\section{Two-current diode thermometer and its series-resistance error}

A forward-biased junction is driven in turn with the currents $I$ and $NI$. The difference $\Delta V$ of the two voltages gives the absolute temperature of the junction,
\begin{equation}
T=\frac{q\,\Delta V}{n k\ln N},
\label{eq:result}
\end{equation}
without knowledge of the saturation current, provided that this current is small compared with $I$. A resistance $R_s$ in series with the junction raises the reading by
\begin{equation}
\delta T_R=\frac{q\,(N-1)\,I R_s}{n k\ln N}.
\label{eq:error}
\end{equation}
This page derives both formulas, shows how the error depends on the choice of currents, and removes it with a third current.

\subsection{Premises and conventions}

The elementary charge $q$ is positive, $k$ is the Boltzmann constant, and $T$ is the absolute temperature. Current counts as positive in the forward direction, and voltage is measured from the p side to the n side.

\begin{enumerate}
\item The junction obeys the diode law
\begin{equation}
I=I_s(T)\left[\exp\!\left(\frac{qV_j}{nkT}\right)-1\right],
\label{eq:diode}
\end{equation}
where $V_j$ is the voltage across the junction itself. The saturation current $I_s$ depends on temperature but not on $V_j$. The ideality factor $n$ has the same value at all currents used.
\item The junction has the same temperature $T$ at each reading.
\item A current source sets the currents $I$ and $NI$, with $I>0$ and $N>1$. Each voltage is read after it has become steady.
\item The voltmeter draws no current. Between its two connection points lie the junction and an ohmic resistance $R_s$, which carry the same current. $R_s$ is the sum of the outgoing and return parts of that path and has the same value at each reading.
\end{enumerate}

Premise 4 fixes what belongs to $R_s$: the conductors that carry the source current and lie between the two sensing points. If separate sense leads are attached directly at the diode terminals, the package wiring lies outside these points. The sense leads themselves carry no current and have no ohmic drop, so the wiring then contributes nothing to $R_s$.

\subsection{Junction voltage at one current}

Divide \eqref{eq:diode} by $I_s$, add 1 and take the logarithm:
\begin{equation}
V_j(I)=\frac{nkT}{q}\ln\!\left(1+\frac{I}{I_s}\right).
\label{eq:vj}
\end{equation}
The argument of the logarithm is greater than 1 for a forward current, so $V_j$ is positive.

One such voltage does not determine $T$ unless $I_s(T)$ is known, because \eqref{eq:vj} contains both quantities. A second current supplies the equation with which $I_s$ can be eliminated.

\subsection{Difference of two junction voltages}

Write \eqref{eq:vj} for $NI$ and for $I$, and subtract. The common factor $nkT/q$ comes out because $n$ and $T$ are the same in both readings:
\begin{equation}
\Delta V_j=V_j(NI)-V_j(I)=\frac{nkT}{q}\ln\frac{I_s+NI}{I_s+I}.
\label{eq:dvj}
\end{equation}
Let $s=I_s/I$. Dividing numerator and denominator by $I$, and taking the factor $N$ out of the numerator, gives
\begin{equation}
\frac{I_s+NI}{I_s+I}=\frac{s+N}{s+1}=N\,\frac{1+s/N}{1+s}.
\end{equation}
Hence
\begin{equation}
\Delta V_j=\frac{nkT}{q}\left[\ln N-\ln\frac{1+s}{1+s/N}\right].
\label{eq:exactdv}
\end{equation}
The first term in the bracket is free of $I_s$. The second term holds the whole influence of the saturation current, and it vanishes as $s\to0$. In this limit
\begin{equation}
\Delta V_j=\frac{nkT}{q}\ln N,
\label{eq:ptat}
\end{equation}
and solving for $T$ gives \eqref{eq:result} for a junction without series resistance.

The cancellation can also be seen before the subtraction. For $I\gg I_s$, \eqref{eq:vj} becomes $V_j=(nkT/q)(\ln I-\ln I_s)$, with both currents expressed in the same unit. The term with $\ln I_s$ is the same at both currents because the temperature is the same, and it drops out of the difference.

\subsection{What a finite saturation current does}

Define the reading of the thermometer as the number obtained from the measured voltage difference,
\begin{equation}
T_m=\frac{q\,\Delta V}{nk\ln N}.
\label{eq:tm}
\end{equation}
With $R_s=0$ the measured difference is $\Delta V_j$, and \eqref{eq:exactdv} gives $T_m=T-\delta T_s$, where
\begin{equation}
\delta T_s=\frac{T}{\ln N}\,\ln\frac{1+s}{1+s/N}.
\label{eq:sat}
\end{equation}
Since $N>1$, the numerator $1+s$ exceeds the denominator $1+s/N$, so $\delta T_s$ is positive and the reading is too low. The denominator exceeds 1, so the fraction is smaller than $1+s$. Together with $\ln(1+s)<s$ for $s>0$ this yields
\begin{equation}
0<\delta T_s<\frac{sT}{\ln N}.
\label{eq:satbound}
\end{equation}
The bound turns the condition $I\gg I_s$ into a temperature. To keep this error below a chosen limit $\tau$, it suffices that $I_s/I\le \tau\ln N/T$.

\subsection{Adding the series resistance}

By premise 4 the voltmeter reads the sum of the junction voltage and the ohmic drop. Both have the same sign for a forward current:
\begin{equation}
V(I)=V_j(I)+IR_s.
\label{eq:terminal}
\end{equation}
The drop is $IR_s$ in the first reading and $NIR_s$ in the second. The difference of the readings is therefore
\begin{equation}
\Delta V=\Delta V_j+(N-1)IR_s.
\label{eq:dvr}
\end{equation}
Insert this in \eqref{eq:tm} and use \eqref{eq:exactdv} for $\Delta V_j$:
\begin{equation}
T_m=T-\delta T_s+\frac{q(N-1)IR_s}{nk\ln N}.
\label{eq:full}
\end{equation}
The last term is $\delta T_R$ of \eqref{eq:error}. It is positive because $N-1$ and $\ln N$ are both positive. No approximation has entered \eqref{eq:full} beyond the premises.

Three properties follow from the form of $\delta T_R$.
\begin{itemize}
\item It is proportional to $R_s$ and to $I$. Halving both currents at fixed $N$ halves the error.
\item It does not contain $T$. For fixed $n$ and $R_s$ it is an additive offset, the same number of kelvins at every junction temperature.
\item It does not contain $I_s$. Two diodes with different saturation currents but equal $n$ have the same resistive error in the same wiring.
\end{itemize}

A constant voltage in series with the diode, such as a fixed offset of the voltmeter, behaves differently. It enters $V(I)$ and $V(NI)$ equally and cancels in $\Delta V$. The ohmic drop survives because it changes with the current.

From here on the limit $s\to0$ is taken, so that $\delta T_s$ is dropped.

\subsection{The error as an average over the current interval}

The factor $(N-1)/\ln N$ has a direct meaning. In the limit taken, \eqref{eq:terminal} reads
\begin{equation}
V(I')=\frac{nkT}{q}\ln\frac{I'}{I_s}+I'R_s
\end{equation}
at any current $I'$ between $I$ and $NI$. Its slope against the logarithm of the current is
\begin{equation}
\frac{dV}{d\ln I'}=\frac{nkT}{q}+I'R_s.
\end{equation}
Two currents that lie very close together near $I'$ would thus give the local reading
\begin{equation}
\Theta(I')=\frac{q}{nk}\,\frac{dV}{d\ln I'}=T+\frac{qI'R_s}{nk}.
\label{eq:local}
\end{equation}
The voltage difference $\Delta V$ is the integral of the slope over $\ln I'$, and the interval has the length $\ln N$. The reading $T_m$ is therefore the mean of $\Theta$ over $\ln I'$. With $I'=IN^u$ and $d\ln I'=\ln N\,du$ the mean becomes an integral over $u$ from 0 to 1:
\begin{equation}
T_m=T+\frac{qR_sI}{nk}\int_0^1N^u\,du
=T+\frac{qR_s}{nk}\,\frac{(N-1)I}{\ln N}.
\label{eq:mean}
\end{equation}
This is \eqref{eq:full} again with $\delta T_s=0$. It can be written as
\begin{equation}
\delta T_R=\frac{qR_sI_L}{nk},\qquad
I_L=\frac{NI-I}{\ln(NI/I)},
\label{eq:logmean}
\end{equation}
where $I_L$ is the logarithmic mean of the two currents. As a mean of $I'$ over the interval it lies between $I$ and $NI$.

The integral also answers how $N$ should be chosen, and the answer depends on which current is held fixed.

\paragraph{Lower current fixed.} For $u>0$ the integrand $N^u$ grows with $N$, so $\delta T_R$ grows with $N$. As $N\to1$ the integral tends to 1, and the error tends to $qIR_s/(nk)$. A smaller ratio cannot bring the error below this value.

\paragraph{Upper current fixed.} Let $I_2=NI$. Then $I\int_0^1N^u\,du=I_2\int_0^1N^{u-1}\,du$. For $u<1$ the integrand $N^{u-1}$ falls with $N$, so the error falls as the ratio is increased by lowering the smaller current.

With the lower current fixed the resistive error rises with $N$, whereas with the upper current fixed it falls. The plot shows $\delta T_R$ in units of $qI_fR_s/(nk)$, where $I_f$ is the current held fixed, $I$ or $I_2$, and $n$ and $R_s$ are constant. Both curves start from the common limit 1 at $N\to1$, which is the smallest value for the first and the largest for the second.

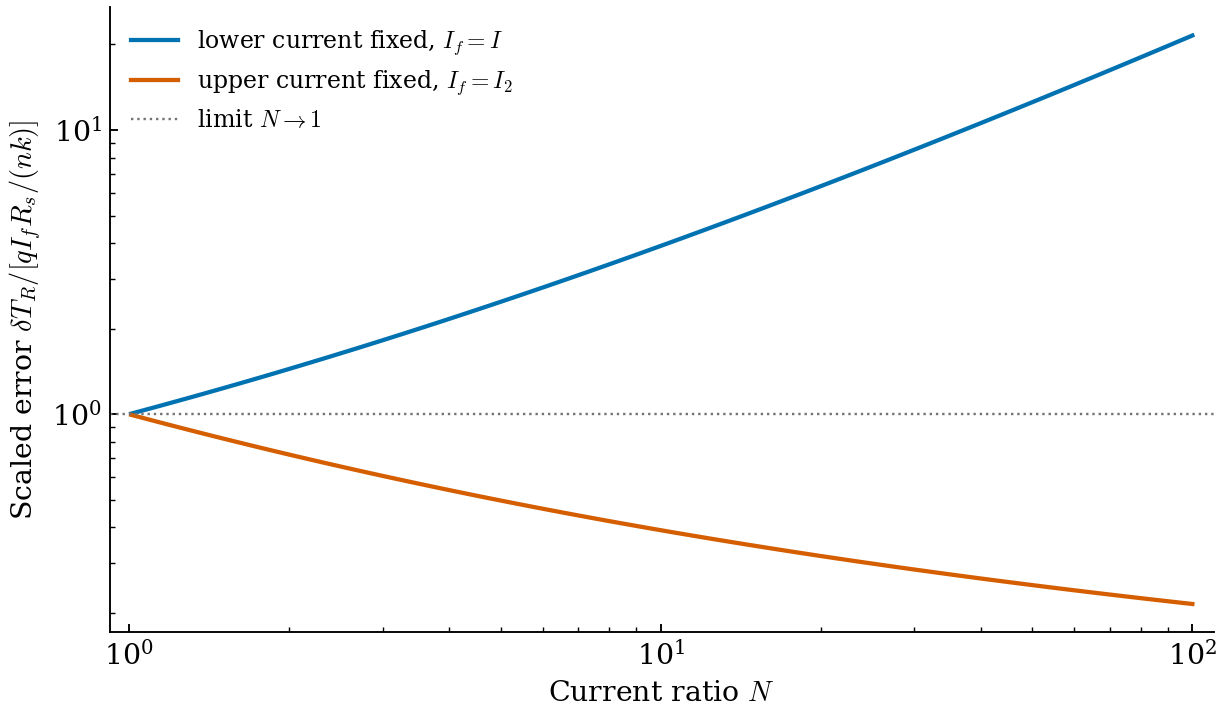

The ratio also sets the voltage signal. By \eqref{eq:ptat} the sensitivity is
\begin{equation}
\frac{d\Delta V_j}{dT}=\frac{nk\ln N}{q},
\label{eq:sens}
\end{equation}
which grows with $N$. With a fixed upper current, a larger $N$ thus improves the sensitivity and reduces the resistive error together, as long as the lower current still satisfies the condition on $I_s/I$ found above.

\subsection{Correction with a known resistance}

If $R_s$ is known, subtract the offset:
\begin{equation}
T=T_m-\frac{q(N-1)IR_s}{nk\ln N}.
\label{eq:corr}
\end{equation}
Because the correction is linear in $R_s$, an error $\Delta R$ in the resistance used leaves the temperature error $q(N-1)I\,\Delta R/(nk\ln N)$ in magnitude. A permitted resistive error $\tau$ likewise translates into the largest permitted uncorrected resistance,
\begin{equation}
R_{\max}=\frac{nk\ln N}{q(N-1)I}\,\tau .
\end{equation}

\subsection{Removing an unknown resistance with a third current}

Add a reading at $N^2I$, under the same premises. The two successive voltage differences are
\begin{align}
D_1&=V(NI)-V(I)=\frac{nkT}{q}\ln N+(N-1)IR_s,\\
D_2&=V(N^2I)-V(NI)=\frac{nkT}{q}\ln N+N(N-1)IR_s.
\end{align}
The junction parts are equal, since both steps multiply the current by $N$. The ohmic part of $D_2$ is $N$ times that of $D_1$. Multiplying $D_1$ by $N$ and subtracting $D_2$ removes the resistance:
\begin{equation}
ND_1-D_2=(N-1)\frac{nkT}{q}\ln N .
\end{equation}
Solving for the temperature gives
\begin{equation}
T=\frac{q\,(ND_1-D_2)}{(N-1)\,nk\ln N}.
\label{eq:three}
\end{equation}
The plain difference $D_2-D_1$ removes the junction part instead and yields the resistance,
\begin{equation}
R_s=\frac{D_2-D_1}{(N-1)^2I}.
\label{eq:rs}
\end{equation}

The elimination changes the effect of random voltage errors. Let the readings $V(I)$, $V(NI)$ and $V(N^2I)$ have independent errors of equal standard deviation $\sigma$. In terms of the readings,
\begin{equation}
ND_1-D_2=-N\,V(I)+(N+1)\,V(NI)-V(N^2I).
\end{equation}
The variances add with the squares of the coefficients, so the variance of this combination is
\begin{equation}
\sigma^2\left[N^2+(N+1)^2+1\right]=2\sigma^2(N^2+N+1).
\end{equation}
The variance of $\Delta V$ in the two-current method is $2\sigma^2$. Dividing each standard deviation by the corresponding sensitivity to $T$ gives the ratio
\begin{equation}
\frac{\sigma_T(\text{three currents})}{\sigma_T(\text{two currents})}
=\frac{\sqrt{N^2+N+1}}{N-1}.
\label{eq:noise}
\end{equation}
It exceeds 1, because $N^2+N+1-(N-1)^2=3N>0$. Freedom from $R_s$ is paid for with a larger random error.

\subsection{Offset and scale errors}

Suppose that the conversion uses an ideality factor $n_m$ and a ratio $N$, while the diode has $n$ and the source delivers $I$ and $N_aI$. The measured difference is then $(nkT/q)\ln N_a+(N_a-1)IR_s$, and the conversion yields
\begin{equation}
T_m=GT+B,\qquad G=\frac{n\ln N_a}{n_m\ln N},\qquad
B=\frac{q(N_a-1)IR_s}{n_mk\ln N}.
\label{eq:gb}
\end{equation}
Wrong values of $n$ or of the current ratio change the scale $G$, whereas series resistance produces the offset $B$. If $n$, $N_a$, $I$ and $R_s$ do not change with temperature, readings at two known temperatures fix both numbers, as the slope and intercept of a straight line.

A reading at one known temperature $T_a$ cannot separate them. Take the case $G=1$, in which resistance is the sole fault, and suppose that the reading is nevertheless corrected by a scale factor chosen to be right at $T_a$. The remaining error at temperature $T$ is
\begin{equation}
(T+B)\frac{T_a}{T_a+B}-T=\frac{B\,(T_a-T)}{T_a+B}.
\label{eq:wrongcal}
\end{equation}
It vanishes at $T_a$ and is negative above it: the thermometer then reads hot spots too low. Subtracting $B$ leaves no such error.

\subsection{Numerical illustration: a remote diode behind package wiring}

A remote diode is read through package wiring with a total series resistance of 5 ohm, outgoing and return paths together. The lower current is 0.01 mA, the ratio is $N=$ 10, and the junction is at 350 K. The model diode has an assumed ideality factor of 1.01 and an assumed saturation current of 10⁻¹³ A at this temperature. The results below are those of this model.

The ohmic drop changes by $(N-1)IR_s=$ 0.450 mV between the two readings. The sensitivity from \eqref{eq:sens} is 0.200 mV/K. The resistive error is their quotient,
\begin{equation}
\delta T_R=\frac{0.450\ \mathrm{mV}}{0.200\ \mathrm{mV/K}}=2.25\ \mathrm{K},
\end{equation}
or 0.449 K for each ohm of wiring. The error from the finite saturation current, by \eqref{eq:sat}, is 1.4 × 10⁻⁶ K, less than one millionth of the resistive error.

The terminal voltages follow from \eqref{eq:vj} and \eqref{eq:terminal}:

\begin{center}
\begin{tabular}{lll}
Current (mA) & Ohmic drop (mV) & Terminal voltage (mV)\\
\hline
0.01 & 0.0500 & 561.1858\\
0.100 & 0.500 & 631.7778\\
1 & 5 & 706.4198
\end{tabular}
\end{center}

The first two rows give $\Delta V=$ 70.592 mV and, through \eqref{eq:tm}, a reading of 352.25 K. This lies above the junction temperature by the error just calculated. With the third row, \eqref{eq:rs} returns a resistance of 5.00 ohm and \eqref{eq:three} a temperature of 350.00 K. For independent, equal voltage errors, \eqref{eq:noise} puts the random temperature error of this three-current result at 1.17 times that of the two-current reading.